\section*{Maximum protrusion of vias before polishing damage}

A polishing pad that slides over the tops of revealed vias loads each via as a cantilever. Let the pad have nominal pressure $P$ and friction coefficient $\mu$, and let it be carried by vias of diameter $d$, square pitch $s$ and protrusion $p$. With equilibrium written for the undeflected via, the bending stress at the root stays below the yield stress $\sigma_y$ if
\begin{equation}\label{eq:p0}
p<p_0=\frac{\pi d^3\sigma_y}{32\mu P s^2}.
\end{equation}
Each note below attaches to one symbol or phrase and settles it in a problem. Together they turn this bound on one stress component into a limit for the first yield of the via.

\paragraph{Premises and conventions.}
\begin{enumerate}
\item The vias are solid circular cylinders without liner or cap, on a square lattice with $s>d$. Each is clamped in a rigid wafer at the surface from which it protrudes. This section is the root.
\item The pressure $P$ is the normal force divided by the whole wafer area. The pad rests on the via tops alone and loads them equally; Note 6 relaxes this premise.
\item The pad slides steadily, with Coulomb friction and $\mu>0$. Its force acts at the centre of each top face. It exerts no couple and does not hold the top in place.
\item A via is a linearly elastic Euler--Bernoulli beam with Young's modulus $E$ along its axis: sections stay plane and normal to the axis, and slopes are small. It is free of stress before loading. All stresses below are those of this beam model.
\item Damage means first yield by the von Mises criterion, with uniaxial yield stress $\sigma_y$.
\end{enumerate}
The coordinate $z$ runs from the root, $z=0$, to the top, $z=p$. The coordinate $x$ is measured from the centre of a section in the direction of sliding, called downstream, and $w(z)$ is the deflection in that direction. Compressive stress and strain count as positive. The radius is $a=d/2$, the section area is $A=\pi d^2/4$, and a prime means $\mathrm{d}/\mathrm{d}z$.

\subsection*{Note 1. At ``$Ps^2$'': the pitch sets the load}

\textbf{Problem 1.} Find the normal force $N$, the friction force $F$ and the mean axial stress $\sigma_a$ of one via.

\textbf{Solution.} A square lattice has one via per cell of area $s^2$. The pad presses on that cell with the force $Ps^2$, and the via is its sole support there. With Coulomb's law,
\begin{equation}\label{eq:load}
N=Ps^2,\qquad F=\mu Ps^2,\qquad
\sigma_a=\frac{N}{A}=\frac{4Ps^2}{\pi d^2}.
\end{equation}
The axial stress is thus the nominal pressure divided by the area fraction $\pi d^2/(4s^2)$ of the vias. Neither force depends on $d$: a thinner via carries the same load on a smaller section.

\subsection*{Note 2. At ``$32/\pi$'': from force to bending stress}

\textbf{Problem 2.} Write equilibrium for the undeflected via. Find the normal stress in every section and the largest bending stress.

\textbf{Solution.} Cut the via at height $z$. The force $N$ passes through the centre of the cut and has no moment about it. The force $F$ has the lever arm $p-z$, so the bending moment is
\begin{equation}\label{eq:moment}
M(z)=F(p-z).
\end{equation}
Because sections stay plane, a curvature $w''$ shortens the fibre at $x$ by the additional strain $xw''$. The normal stress is then $\sigma=\sigma_a+Exw''$. The integral of $x$ over the section vanishes, so the first term carries the whole of $N$ and the second the whole of $M$:
\begin{equation}\label{eq:curv}
M=\int\sigma x\,\mathrm{d}A=EIw'',\qquad I=\int x^2\,\mathrm{d}A.
\end{equation}
In polar coordinates, with $x=r\cos\theta$,
\begin{equation}\label{eq:I}
I=\int_0^{a}r^3\,\mathrm{d}r\int_0^{2\pi}\cos^2\theta\,\mathrm{d}\theta
=\frac{\pi a^4}{4}=\frac{\pi d^4}{64}.
\end{equation}
Eliminating the curvature gives
\begin{equation}\label{eq:sigma}
\sigma(x,z)=\sigma_a+\frac{M(z)\,x}{I}.
\end{equation}
The bending term is largest at the root, where $M=Fp$, and at the downstream edge, $x=a$. Its value there is
\begin{equation}\label{eq:sb}
\sigma_b=\frac{32M(0)}{\pi d^3}=\frac{32\mu Ps^2p}{\pi d^3}
=\frac{8\mu p}{d}\,\sigma_a .
\end{equation}
The factor $32/(\pi d^3)$ is the edge distance $a$ divided by $I$. Solving $\sigma_b<\sigma_y$ for $p$ gives (\ref{eq:p0}).

\subsection*{Note 3. At ``below the yield stress'': the axial stress counts too}

\textbf{Problem 3.} Find the protrusion $p_1$ at which the total normal stress first reaches $\sigma_y$, and compare it with $p_0$.

\textbf{Solution.} By (\ref{eq:sigma}) the root stress is $\sigma_a+\sigma_b$ at the downstream edge and $\sigma_a-\sigma_b$ at the upstream edge. The first has the larger magnitude, so the downstream edge reaches the yield stress first, in compression. The condition to be kept is
\begin{equation}\label{eq:first}
\sigma_a\left(1+\frac{8\mu p}{d}\right)<\sigma_y ,
\end{equation}
which is the same as
\begin{equation}\label{eq:p1}
p<p_1=\frac{d}{8\mu}\left(\frac{\sigma_y}{\sigma_a}-1\right)
=\frac{\pi d^3\sigma_y}{32\mu Ps^2}-\frac{d}{8\mu}.
\end{equation}
Condition (\ref{eq:p0}) is therefore necessary but not sufficient. The length $d/(8\mu)$ that it omits is the protrusion at which bending and axial stress are equal, and the relative change is
\begin{equation}\label{eq:rel}
\frac{p_0-p_1}{p_0}=\frac{\sigma_a}{\sigma_y}.
\end{equation}
For $\sigma_a\ge\sigma_y$ no protrusion satisfies (\ref{eq:first}), although $p_0$ is still positive. From here on we take $\sigma_a<\sigma_y$.

\subsection*{Note 4. At ``the root'': shear could move the site of yield}

\textbf{Problem 4.} The section also transmits a shear force $V=-M'$. Take the shear stress $\tau$ as uniform along each chord of constant $x$, and take $\sigma$ and $\tau$ as the stresses that enter the yield criterion. Find a condition under which the downstream edge of the root remains the most highly stressed point.

\textbf{Solution.} The chord at $x$ has the length $b=2\sqrt{a^2-x^2}$. By (\ref{eq:sigma}), the bending stress on the part of the section beyond this chord adds up to the force $MQ/I$, where
\begin{equation}
Q=\int_x^a 2\xi\sqrt{a^2-\xi^2}\,\mathrm{d}\xi=\frac{2}{3}\,(a^2-x^2)^{3/2}.
\end{equation}
Between $z$ and $z+\mathrm{d}z$ this force falls by $VQ\,\mathrm{d}z/I$. The difference is balanced by the shear force $\tau b\,\mathrm{d}z$ on the lengthwise cut through the chord. With $\eta=x/a$ and $I=Aa^2/4$,
\begin{equation}\label{eq:tau}
\tau=\frac{VQ}{Ib}=\frac{4}{3}\,(1-\eta^2)\,\frac{V}{A}.
\end{equation}
The shear stress vanishes at the two edges and peaks on the centre line, where the bending stress vanishes.

The von Mises stress obeys $\sigma_{\mathrm{eq}}^2=\sigma^2+3\tau^2$. Let $\tau_m$ be the largest value of the centre-line shear stress $\frac{4}{3}(V/A)$ along the via. At every point of every section,
\begin{equation}
\sigma_{\mathrm{eq}}^2\le(\sigma_a+\sigma_b|\eta|)^2+3\tau_m^2(1-\eta^2)^2 .
\end{equation}
Expand the first square, and use $|\eta|\le1$ in its cross term and $(1-\eta^2)^2\le1-\eta^2$ in the last term. This gives
\begin{equation}\label{eq:bound}
\sigma_{\mathrm{eq}}^2\le(\sigma_a+\sigma_b)^2-(\sigma_b^2-3\tau_m^2)(1-\eta^2).
\end{equation}
If $\sigma_b\ge\sqrt3\,\tau_m$, no point exceeds $\sigma_a+\sigma_b$, and the downstream edge of the root attains that value. For the moment (\ref{eq:moment}) we have $V=F$ and $\tau_m=4\mu\sigma_a/3$. By (\ref{eq:sb}) the sufficient condition becomes purely geometric:
\begin{equation}\label{eq:short}
p\ge\frac{d}{2\sqrt3}.
\end{equation}
A shorter via has the same shear stress and less bending stress. Hence, if $p_1$ exceeds $d/(2\sqrt3)$, every protrusion below $p_1$ is elastic in this approximation.

\subsection*{Note 5. At ``undeflected'': the normal force gains a lever arm}

\textbf{Problem 5.} Write equilibrium for the deflected via, keeping small slopes and taking the axial force as $N$ in every section. Find the protrusion $p_2$ of first yield, and decide whether the via buckles before it yields.

\textbf{Solution.} Let $\delta=w(p)$ be the deflection of the top. The force $N$ now acts at the distance $\delta-w(z)$ from the centre of the cut, so
\begin{equation}\label{eq:second}
EIw''=M=F(p-z)+N(\delta-w),\qquad w(0)=w'(0)=0.
\end{equation}
One differentiation gives $M'=-F-Nw'$, and a second gives
\begin{equation}\label{eq:k}
M''+k^2M=0,\qquad k=\sqrt{\frac{N}{EI}}=\frac{4}{d}\sqrt{\frac{\sigma_a}{E}}.
\end{equation}
The top carries no couple, so $M(p)=0$. The root has no slope, so $M'(0)=-F$. For $kp<\pi/2$ the solution is
\begin{equation}\label{eq:Mz}
M(z)=\frac{F\sin k(p-z)}{k\cos kp},\qquad M(0)=\frac{F\tan kp}{k}.
\end{equation}
The moment is again largest at the root. It diverges as $kp\to\pi/2$, which is Euler's buckling condition $N=\pi^2EI/(4p^2)$ for a cantilever. The relations $M(0)=Fp+N\delta$ and $M'=-F-Nw'$ give the deflection and slope of the top:
\begin{equation}\label{eq:tip}
\delta=\mu\left(\frac{\tan kp}{k}-p\right),\qquad
w'(p)=\mu\left(\frac{1}{\cos kp}-1\right).
\end{equation}

In the root moment, the length $(\tan kp)/k$ has taken the place of $p$. The stress at the downstream edge is therefore
\begin{equation}\label{eq:smax}
\sigma_{\max}=\sigma_a\left(1+\frac{8\mu p}{d}\,\frac{\tan kp}{kp}\right),
\end{equation}
and it reaches $\sigma_y$ when $(\tan kp)/k=p_1$. The limit on the protrusion is
\begin{equation}\label{eq:p2}
p<p_2=\frac{1}{k}\arctan\left[k\left(\frac{\pi d^3\sigma_y}{32\mu Ps^2}-\frac{d}{8\mu}\right)\right].
\end{equation}
Since the arctangent is less than $\pi/2$, yield comes before the buckling length $\pi/(2k)$ is reached.

With $u=kp_1$, the ratio $p_2/p_1=(\arctan u)/u$ is the mean of $1/(1+t^2)$ over $0\le t\le u$. It is less than one and falls as $u$ grows; for small $u$ it equals $1-u^2/3+O(u^4)$. Thus $p_2<p_1<p_0$, and $p_2$ rises towards $p_1$ as $E$ increases. At first yield, (\ref{eq:tip}) reduces to $\delta=\mu(p_1-p_2)$.

The shear force is now largest at the top, where $V=F/\cos kp$. Inserting this and the root moment (\ref{eq:Mz}) into $\sigma_b\ge\sqrt3\,\tau_m$ replaces (\ref{eq:short}) by
\begin{equation}\label{eq:short2}
\frac{\sin kp}{k}\ge\frac{d}{2\sqrt3}.
\end{equation}
Both $\sigma_b$ and $\tau_m$ grow with $p$, so it suffices to check this condition at $p=p_2$.

\subsection*{Note 6. At ``carried by vias'': which vias carry the pad}

\textbf{Problem 6.} Suppose that the wafer surface between the vias takes a share $\phi<1$ of the normal force, and that a fraction $f$ of the vias, of protrusion $p$, shares the rest equally. The other vias are lower and unloaded. How do the limits change, and what load can a given protrusion bear?

\textbf{Solution.} There is one loaded via per area $s^2/f$, and the force that the vias take from this area is $(1-\phi)Ps^2/f$. Hence
\begin{equation}\label{eq:lambda}
N=\lambda Ps^2,\qquad \lambda=\frac{1-\phi}{f}.
\end{equation}
The preceding results hold with $P$ replaced by $\lambda P$. This multiplies $\sigma_a$ by $\lambda$ and $k$ by $\sqrt\lambda$, divides $p_0$ by $\lambda$, and leaves $d/(8\mu)$ unchanged.

Let $\sigma_a$ and $k$ keep their values for $\lambda=1$. By (\ref{eq:smax}), the stress at the downstream edge of a via of protrusion $p$ reaches $\sigma_y$ at the load factor $\lambda_c$ that solves
\begin{equation}\label{eq:lc}
\lambda_c\sigma_a\left[1+\frac{8\mu}{d}\,
\frac{\tan(\sqrt{\lambda_c}\,kp)}{\sqrt{\lambda_c}\,k}\right]=\sigma_y .
\end{equation}
The ratio $(\tan v)/v$ is the mean of $1/\cos^2t$ over $0\le t\le v$ and rises with $v$ below $\pi/2$. The left side therefore rises steadily from zero to infinity before the buckling load, and there is a single root in that range. This load marks the first yield of the via provided that (\ref{eq:short2}) holds with $\sqrt{\lambda_c}\,k$ in place of $k$. If all vias touch, then $\lambda\le1$: contact with the surface between them relieves them, and a protrusion that is elastic at $\lambda=1$ stays elastic. If $f<1-\phi$, then $\lambda>1$, and the permitted protrusion is smaller than that of the evenly loaded array.

\subsection*{Note 7. At ``$E$'': a modulus from the cubic constants}

\textbf{Problem 7.} The limits $p_0$ and $p_1$ contain no elastic constant, but $p_2$ does. Find $E$ for a cubic crystal with a cube axis along the via.

\textbf{Solution.} A fibre under uniaxial stress $\sigma$ has an axial strain $\epsilon$ and, by symmetry, two equal transverse strains $\epsilon_t$. Hooke's law for the axial and the transverse direction reads
\begin{equation}
\sigma=C_{11}\epsilon+2C_{12}\epsilon_t,\qquad
0=C_{12}\epsilon+(C_{11}+C_{12})\epsilon_t .
\end{equation}
Eliminating $\epsilon_t$ gives
\begin{equation}\label{eq:E}
E=\frac{\sigma}{\epsilon}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.
\end{equation}

\subsection*{Note 8. At the numbers: copper vias}

\textbf{Problem 8.} Copper vias are 5~\textmu m wide at a pitch of 40~\textmu m. Assume a pressure of 20~kPa, a friction coefficient of 0.5, a yield stress of 200~MPa, and a cube axis along each via. The results are those of the model with these assumed parameters. For copper use the compiled room-temperature values listed by Blaschke, $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa.

(a) Find the three limits for equal loading. (b) Repeat with $\phi=0$ when the pad is carried by every $n$th via in both lattice directions, for $n=2,3,4$. (c) Assess a protrusion of 10~\textmu m.

\textbf{Solution.} (a) The vias cover 1.23\,\% of the wafer. Equation (\ref{eq:load}) gives $N=32$~\textmu N, $F=16$~\textmu N and $\sigma_a=1.63$~MPa. The bending stress alone reaches the yield stress at $p_0=153.4$~\textmu m. The axial stress removes $d/(8\mu)=1.25$~\textmu m, or 0.815\,\% by (\ref{eq:rel}), and leaves $p_1=152.1$~\textmu m.

Equation (\ref{eq:E}) gives $E=66.8$~GPa. Then $1/k=253$~\textmu m and $kp_1=0.601$, so that (\ref{eq:p2}) yields $p_2=137.0$~\textmu m. The bound $p_0$ exceeds this by 12\,\%. Any stiffer via with the same yield stress has its limit between this $p_2$ and $p_1$.

At $p_2$ the via is 27 diameters long, against a buckling length of 398~\textmu m. The slope of its top is 0.083, less than a tenth. The top is displaced by 7.6~\textmu m, less than the gap of 35~\textmu m between neighbours. The left side of (\ref{eq:short2}) is 130~\textmu m and the right side is 1.44~\textmu m, so yield does start at the downstream edge of the root.

(b) Here $f=1/n^2$ and $\lambda=n^2$. The scalings of Note 6 give the following limits, each of which satisfies (\ref{eq:short2}) with its own $k$.
\begin{center}
\begin{tabular}{ccrrr}
\hline
$n$ & $\lambda$ & $p_0$ (\textmu m) & $p_1$ (\textmu m) & $p_2$ (\textmu m)\\
\hline
1 & 1 & 153.4 & 152.1 & 137.0\\
2 & 4 & 38.3 & 37.1 & 36.1\\
3 & 9 & 17.0 & 15.8 & 15.6\\
4 & 16 & 9.59 & 8.34 & 8.29\\
\hline
\end{tabular}
\end{center}
For $n=1$ the deflection lowers the limit more than the axial stress does; for $n=4$ the order is reversed.

The load factor $\lambda$ runs in the figure from its value for $n=1$ to that for $n=4$, with the other parameters of Problem 8 fixed, and each reduction of the limit is drawn as a share of $p_0$ at that load. The share of the axial stress grows in proportion to $\lambda$, that of the deflection falls, and the two are equal at $\lambda=3.6$. Their sum starts at 10.7\,\%, passes through a minimum near this crossing, and rises to 13.5\,\% for $n=4$.

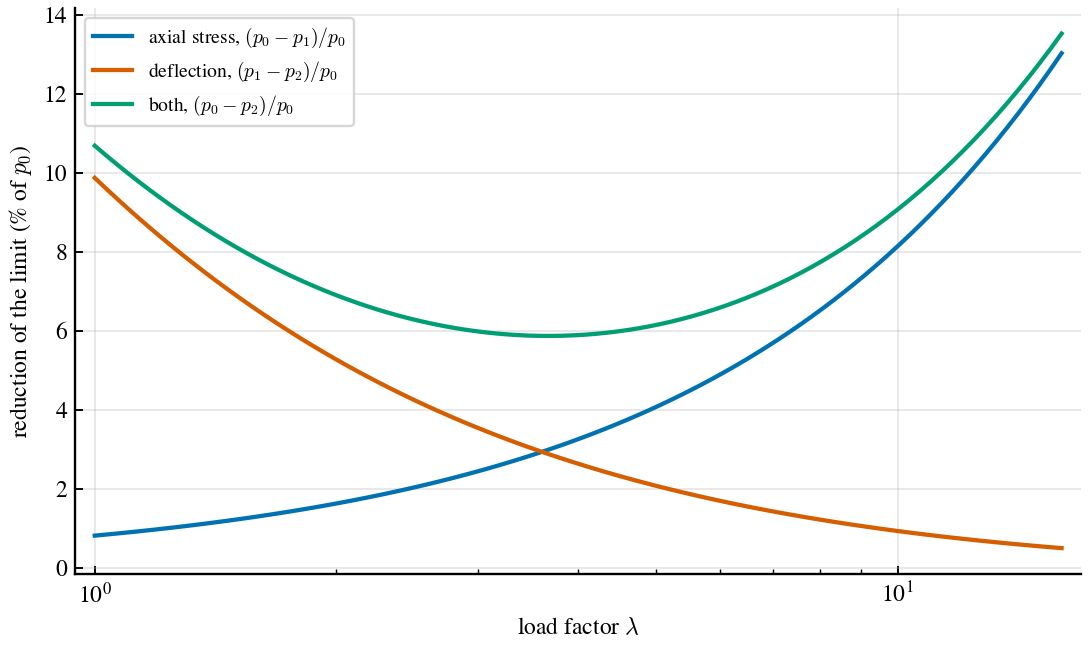

(c) Under equal loading, a protrusion of 10~\textmu m has $\sigma_{\max}=14.7$~MPa by (\ref{eq:smax}), less than a tenth of the yield stress. The root of (\ref{eq:lc}) is $\lambda_c=13.5$, and (\ref{eq:short2}) holds at that load. Yield would therefore require a pressure of 271~kPa, or a pitch of 147~\textmu m, or a loaded fraction of $f=7.38$\,\%, with $\phi=0$ and the other parameters unchanged in each case. In agreement with the table, this protrusion stays elastic for $n=3$ and yields for $n=4$. When all vias share the load, the model copper array stays elastic up to a protrusion of 137~\textmu m.